\section{Mask error enhancement in a three-beam coherent grating image}

\subsection{Premises and notation}

A binary grating has period $p$ along $x$ and lines parallel to $y$. Its clear openings have width $w$, with $0<w<p$, and one of them is centred on $x=0$. The mask is thin: it multiplies the incident field by $t(x)=1$ in a clear opening and by $t(x)=0$ elsewhere. All mask lengths are stated at image scale, so the magnification in the formulas is one.

The illumination is a monochromatic plane wave of vacuum wavelength $\lambda$ at normal incidence, with its electric field along $y$. The fields of all diffraction orders are then parallel and add as scalars. The lens is in focus and free of aberrations. It transmits every collected order with the same factor, which is set to one, so that a fully clear mask gives the image intensity $I=1$.

The resist opens where the product of dose $D$ and intensity $I(x)$ exceeds a constant $Q$. In terms of the threshold $\tau=Q/D$, a space is printed where $I(x)>\tau$. The width of the printed space centred on $x=0$ is called $\mathrm{CD}$. The reduced widths are
\begin{equation}
u=\frac{w}{p},\qquad s=\frac{\mathrm{CD}}{p}.
\label{eq:reduced}
\end{equation}
The mask error enhancement factor is the derivative of the printed width with respect to the mask width at fixed pitch and dose,
\begin{equation}
M=\left(\frac{\partial\,\mathrm{CD}}{\partial w}\right)_{p,D}
=\left(\frac{\partial s}{\partial u}\right)_{\tau}.
\label{eq:meefdef}
\end{equation}
A change of $w$ is applied to every opening of the grating, and each of the two edges of an opening moves by half of it. The grating therefore stays periodic.

\subsection{Problem 1: the collected orders}

Find the amplitudes of the diffraction orders of the grating, and the range of numerical aperture $\mathrm{NA}$ for which the lens collects the orders $0$ and $\pm1$ and no others.

\paragraph{Solution.} The transmission is written as the Fourier series $t(x)=\sum_n c_n\,e^{2\pi i n x/p}$. Since $t$ equals one for $|x|<w/2$ and vanishes in the rest of the period, its coefficients are
\begin{equation}
c_n=\frac1p\int_{-w/2}^{w/2}e^{-2\pi i n x/p}\,dx
=\frac{\sin(n\pi u)}{n\pi}\quad(n\neq0),\qquad c_0=u.
\label{eq:orders}
\end{equation}
The coefficients are real and $c_{-n}=c_n$, because the opening is symmetric about $x=0$.

In an image-side medium of refractive index $n_{\mathrm i}$, order $n$ travels at an angle $\theta_n$ with $n_{\mathrm i}\sin\theta_n=n\lambda/p$. The lens collects it if $|n|\lambda/p\le\mathrm{NA}$. The first orders must satisfy this condition and the second orders must violate it, which gives
\begin{equation}
\frac{\lambda}{p}\le\mathrm{NA}<\frac{2\lambda}{p}.
\label{eq:na}
\end{equation}
The upper limit matters for narrow spaces. The second-order amplitude $\sin(2\pi u)/(2\pi)$ vanishes at $u=1/2$ but is nonzero at every other $u$ between 0 and 1, so the aperture has to remove it.

\subsection{Problem 2: the image and the edge condition}

Find the image intensity formed by the three collected orders. State a condition under which exactly one space opens per period, and derive the equation for its width.

\paragraph{Solution.} The three orders add to the real image amplitude
\begin{equation}
E(x)=A+B\cos\frac{2\pi x}{p},\qquad A=u,\qquad B=\frac2\pi\sin\pi u .
\label{eq:amplitude}
\end{equation}
Its square is the intensity,
\begin{equation}
I(x)=A^2+\frac{B^2}{2}+2AB\cos\frac{2\pi x}{p}+\frac{B^2}{2}\cos\frac{4\pi x}{p}.
\label{eq:intensity}
\end{equation}
The term of period $p$ comes from interference of the zero order with the first orders. The term of period $p/2$ comes from interference of the two first orders with each other.

The inequality $I>\tau$ holds where $E>\sqrt\tau$ or $E<-\sqrt\tau$. Because $B>0$ for $0<u<1$, the amplitude falls strictly from $A+B$ at $x=0$ to $A-B$ at $x=p/2$. Suppose that
\begin{equation}
|A-B|<\sqrt\tau<A+B .
\label{eq:single}
\end{equation}
Then $E=\sqrt\tau$ has one solution between $x=0$ and $x=p/2$, and $E<-\sqrt\tau$ occurs nowhere. One space opens per period, and no second space opens at the centre of the line.

The edge of this space lies at $x=\mathrm{CD}/2$, where the phase $2\pi x/p$ equals $\pi s$. The edge condition is therefore
\begin{equation}
F(u,s)\equiv u+\frac2\pi\sin(\pi u)\cos(\pi s)=\sqrt\tau .
\label{eq:edge}
\end{equation}
Solved for the printed width, it reads
\begin{equation}
\mathrm{CD}=\frac p\pi\arccos\!\left[\frac{\pi\left(\sqrt\tau-u\right)}{2\sin\pi u}\right].
\label{eq:cd}
\end{equation}
Condition \eqref{eq:single} places the argument of the arccosine between $-1$ and $1$.

\subsection{Problem 3: the threshold for printing on size}

Find the threshold $\tau_0$ at which the printed space equals the mask opening. Show that condition \eqref{eq:single} then holds for every $u$ between 0 and 1.

\paragraph{Solution.} Setting $s=u$ in Eq.~\eqref{eq:edge} and using $2\sin\pi u\cos\pi u=\sin2\pi u$ gives
\begin{equation}
\sqrt{\tau_0}=u+\frac{\sin2\pi u}{\pi}.
\label{eq:tau0}
\end{equation}
Condition \eqref{eq:single} consists of three inequalities. Two of them follow at once from $B>0$ and $|\cos\pi u|<1$:
\begin{equation}
A+B-\sqrt{\tau_0}=B(1-\cos\pi u)>0,\qquad
\sqrt{\tau_0}-(A-B)=B(1+\cos\pi u)>0 .
\label{eq:two}
\end{equation}
The third excludes an opening at the centre of the line. It requires
\begin{equation}
\sqrt{\tau_0}+(A-B)=2\left[u-\frac{\sin\pi u\,(1-\cos\pi u)}{\pi}\right]>0 .
\label{eq:third}
\end{equation}
For $0<u\le1/2$ the factor $1-\cos\pi u$ is at most one and $\sin\pi u<\pi u$, so the bracket is positive. For $1/2<u<1$ the product is rewritten as
\begin{equation}
\sin\pi u\,(1-\cos\pi u)=\sin\pi u-\tfrac12\sin2\pi u\le\tfrac32 .
\label{eq:bound}
\end{equation}
The subtracted term in the bracket is then at most $3/(2\pi)$. This is less than $1/2$ because $\pi>3$, and hence less than $u$. All three inequalities hold, and the dose $D_0=Q/\tau_0$ prints the grating on size.

\subsection{Problem 4: sensitivity to dose}

Find the change of printed width with the logarithm of the dose at fixed mask width.

\paragraph{Solution.} From $\sqrt\tau=\sqrt{Q/D}$ it follows that $d\sqrt\tau=-\tfrac12\sqrt\tau\;d\ln D$. At fixed $u$, the differential of Eq.~\eqref{eq:edge} is
\begin{equation}
-2\sin(\pi u)\sin(\pi s)\,ds=-\tfrac12\sqrt\tau\,d\ln D .
\label{eq:dosediff}
\end{equation}
Multiplication by $p$ and division by the factor of $ds$ give
\begin{equation}
\left(\frac{\partial\,\mathrm{CD}}{\partial\ln D}\right)_{w}
=\frac{p\,\sqrt\tau}{4\sin(\pi u)\sin(\pi s)} .
\label{eq:dose}
\end{equation}
The right-hand side is positive, so a higher dose widens the space. The denominator contains the slope of the image amplitude at the edge: a steeper edge moves less for the same relative change of dose.

\subsection{Problem 5: the mask error enhancement factor}

Derive $M$ for arbitrary mask width and printed width, and evaluate it for a mask with $w=p/2$.

\paragraph{Solution.} At fixed dose the right-hand side of Eq.~\eqref{eq:edge} is constant. A change $du$ of the mask must therefore be accompanied by a change $ds$ of the print such that
\begin{equation}
\frac{\partial F}{\partial u}\,du+\frac{\partial F}{\partial s}\,ds=0 .
\label{eq:implicit}
\end{equation}
The two partial derivatives are
\begin{equation}
\frac{\partial F}{\partial u}=1+2\cos(\pi u)\cos(\pi s),\qquad
\frac{\partial F}{\partial s}=-2\sin(\pi u)\sin(\pi s).
\label{eq:partials}
\end{equation}
The second one is nonzero for $0<u<1$ and $0<s<1$, so $s$ is a differentiable function of $u$ by the implicit function theorem. Its derivative is $-(\partial F/\partial u)/(\partial F/\partial s)$, or
\begin{equation}
M=\frac{1+2\cos(\pi w/p)\cos(\pi\,\mathrm{CD}/p)}
{2\sin(\pi w/p)\sin(\pi\,\mathrm{CD}/p)} .
\label{eq:meef}
\end{equation}

The numerator is the rate at which the amplitude at a fixed edge position grows with $u$. The zero order contributes the term 1, and each first order contributes $\cos(\pi u)\cos(\pi s)$. The denominator is the rate at which the amplitude falls as the edge position $s$ moves outward. The factor $M$ is thus the outward shift of the edge that cancels the change of amplitude caused by the mask.

For $w=p/2$ the cosine of $\pi w/p$ vanishes and its sine is one, which leaves
\begin{equation}
M=\frac{1}{2\sin(\pi\,\mathrm{CD}/p)}\qquad(w=p/2).
\label{eq:half}
\end{equation}
This equals $1/2$ if the equal lines and spaces are also printed on size, $\mathrm{CD}=p/2$. At any other printed width it is larger than $1/2$.

\subsection{Problem 6: the factor on size}

Reduce Eq.~\eqref{eq:meef} to a function of $u$ for gratings printed on size. Find its minimum, the widths at which mask errors are transferred without change, and its behaviour for very narrow spaces.

\paragraph{Solution.} With $s=u$ and $\cos^2\pi u=1-\sin^2\pi u$, the numerator becomes $3-2\sin^2\pi u$ and the denominator $2\sin^2\pi u$. Hence
\begin{equation}
M_0(u)=\frac{3}{2\sin^2\pi u}-1 .
\label{eq:onsize}
\end{equation}
The function is unchanged when $u$ is replaced by $1-u$, so a narrow space and an equally narrow line have the same factor when each is printed on size. Between $u=0$ and $u=1/2$ the sine grows, and $M_0$ falls strictly to its minimum $M_0(1/2)=1/2$.

Unit transfer, $M_0=1$, requires $\sin^2\pi u=3/4$. Its solutions are $u=1/3$ and $u=2/3$. Mask errors are reduced between these two values and magnified outside them.

Compared with unit transfer, $M_0=1$, the factor on size is lower between the two marked widths and higher on either side of them. The curve shows $M_0(u)$ from Eq. \eqref{eq:onsize}, with the dose set at each $u$ to the value $D_0$ that prints the grating on size. It is flat near its minimum at $u=1/2$ and steepens toward narrow spaces and narrow lines alike.

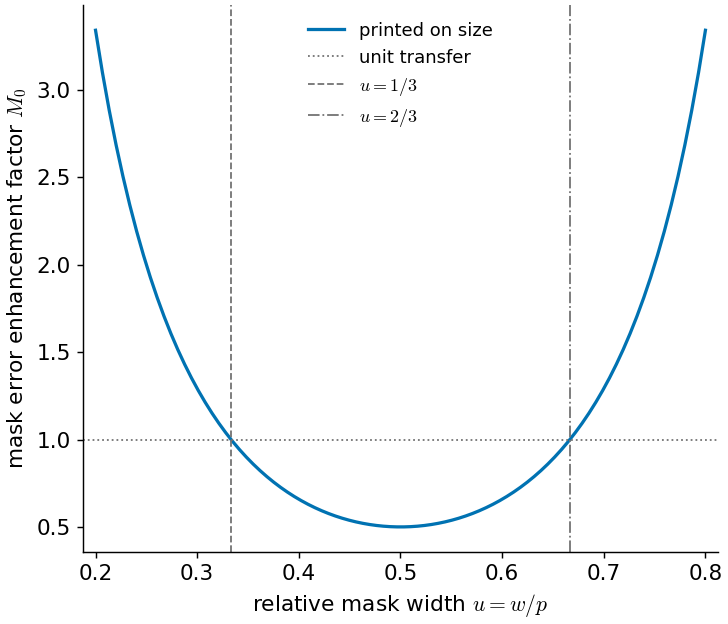

For $u\to0$ the sine approaches $\pi u$, and
\begin{equation}
\lim_{u\to0}u^2M_0(u)=\frac{3}{2\pi^2}.
\label{eq:limit}
\end{equation}
The factor diverges as the inverse square of the relative width. In this limit the numerator of Eq.~\eqref{eq:meef} tends to 3, since all three orders add in phase at the edge, while the denominator vanishes as $2\pi^2u^2$.

\subsection{Problem 7: correcting a width error by dose}

A grating was designed for width $w$ and is exposed with the dose $D_0$ that prints this width on size. The mask was made with openings of width $w+\delta w$ throughout. Find the dose $D_1$ that restores $\mathrm{CD}=w$, and its first-order form in $\delta w$.

\paragraph{Solution.} At the required edge position, $s=u$, the faulty mask gives the amplitude $F(u+\delta u,u)$ with $\delta u=\delta w/p$. The correct mask gives $F(u,u)=\sqrt{\tau_0}$. The exposure at the edge must equal $Q$ in both cases, so $D_1F(u+\delta u,u)^2=D_0F(u,u)^2$ and
\begin{equation}
\frac{D_1}{D_0}=\left[
\frac{u+\pi^{-1}\sin2\pi u}
{u+\delta u+2\pi^{-1}\sin\!\big(\pi(u+\delta u)\big)\cos\pi u}
\right]^2 .
\label{eq:doseratio}
\end{equation}
The logarithm of this ratio is expanded about $\delta u=0$ with $\partial F/\partial u$ from Eq.~\eqref{eq:partials} at $s=u$. To first order,
\begin{equation}
\ln\frac{D_1}{D_0}=-\frac{2\left(1+2\cos^2\pi u\right)}{\sqrt{\tau_0}}\,\frac{\delta w}{p}.
\label{eq:doselinear}
\end{equation}
The same expression follows if the printed error $M_0\,\delta w$ is divided by the dose sensitivity \eqref{eq:dose} at $s=u$ and the sign is reversed. The factor $\sin^2\pi u$ cancels in this quotient, because the slope of the image divides both the mask response and the dose response. Openings that are too wide call for a lower dose.

\subsection{Problem 8: narrow spaces printed on size}

A grating with $w/p=0.3$ and pitch 300 nm is imaged at a wavelength of 193 nm with a numerical aperture of 0.85. It is printed on size. Find:
\begin{enumerate}
\item the threshold and the mask error enhancement factor;
\item the printed widths for mask errors of $+2$ nm and $-2$ nm at unchanged dose;
\item the dose correction for the positive error;
\item the spread of printed width over a set of such gratings, if their mask widths have a standard deviation of 1 nm and their doses an independent relative standard deviation of 1\%.
\end{enumerate}

\paragraph{Solution.} The mask opening is 90 nm wide. The limits in Eq.~\eqref{eq:na} are $\lambda/p=0.643$ and $2\lambda/p=1.29$. The given aperture lies between them, so the image is formed by three beams.

\emph{Threshold and factor.} Equation \eqref{eq:tau0} gives $\sqrt{\tau_0}=0.603$, and the threshold is $\tau_0=0.363$ of the intensity behind a fully clear mask. The amplitude at the centre of the line has the magnitude $|A-B|=0.215$. It lies below $\sqrt{\tau_0}$, and the line stays closed. With $\mathrm{CD}=w$, Eqs.~\eqref{eq:meef} and \eqref{eq:onsize} give
\begin{equation}
M_0=\frac{1+2\cos^2(0.3\,\pi)}{2\sin^2(0.3\,\pi)}
=\frac{3}{2\sin^2(0.3\,\pi)}-1=1.292.
\label{eq:result}
\end{equation}
The relative width is below $1/3$, and the mask error is magnified accordingly. The factor is 2.58 times that of equal lines and spaces printed on size.

\emph{Finite mask errors.} To first order, an error of 2 nm changes the printed width by 2.58 nm. Equation \eqref{eq:cd} with the threshold held at $\tau_0$ gives the full response:
\begin{center}
\begin{tabular}{ccc}
mask width (nm) & printed width (nm) & printed error (nm)\\
\hline
92.0 & 92.51 & $+2.51$\\
88.0 & 87.33 & $-2.67$
\end{tabular}
\end{center}
The first-order value lies between the two magnitudes. The narrower mask gives the larger error, in line with the rise of $M_0$ toward small $u$.

\emph{Dose correction.} For the openings that are 2 nm too wide, Eq.~\eqref{eq:doseratio} gives $D_1/D_0=0.9638$. The dose must be lowered by 3.62\%. The first-order form \eqref{eq:doselinear} gives a decrease of $\ln D$ by 0.0374.

\emph{Width budget.} Each grating in the set is periodic, and both deviations are treated to first order. The mask contributes a standard deviation of $M_0\sigma_w=1.29$ nm. The dose sensitivity \eqref{eq:dose} at $s=u$ is 0.691 nm per percent of dose, and the dose contributes 0.691 nm. Variances of independent deviations add, so the printed width has the standard deviation
\begin{equation}
\sigma_{\mathrm{CD}}=\sqrt{(M_0\sigma_w)^2+
\left(\frac{p\sqrt{\tau_0}}{4\sin^2\pi u}\,\sigma_{\ln D}\right)^2}
=1.46\ \mathrm{nm}.
\label{eq:budget}
\end{equation}
Here $\sigma_{\ln D}$ is the relative standard deviation of the dose. The mask supplies 77.8\% of the variance. With the stated tolerances, the mask width is the larger of the two entries in the budget.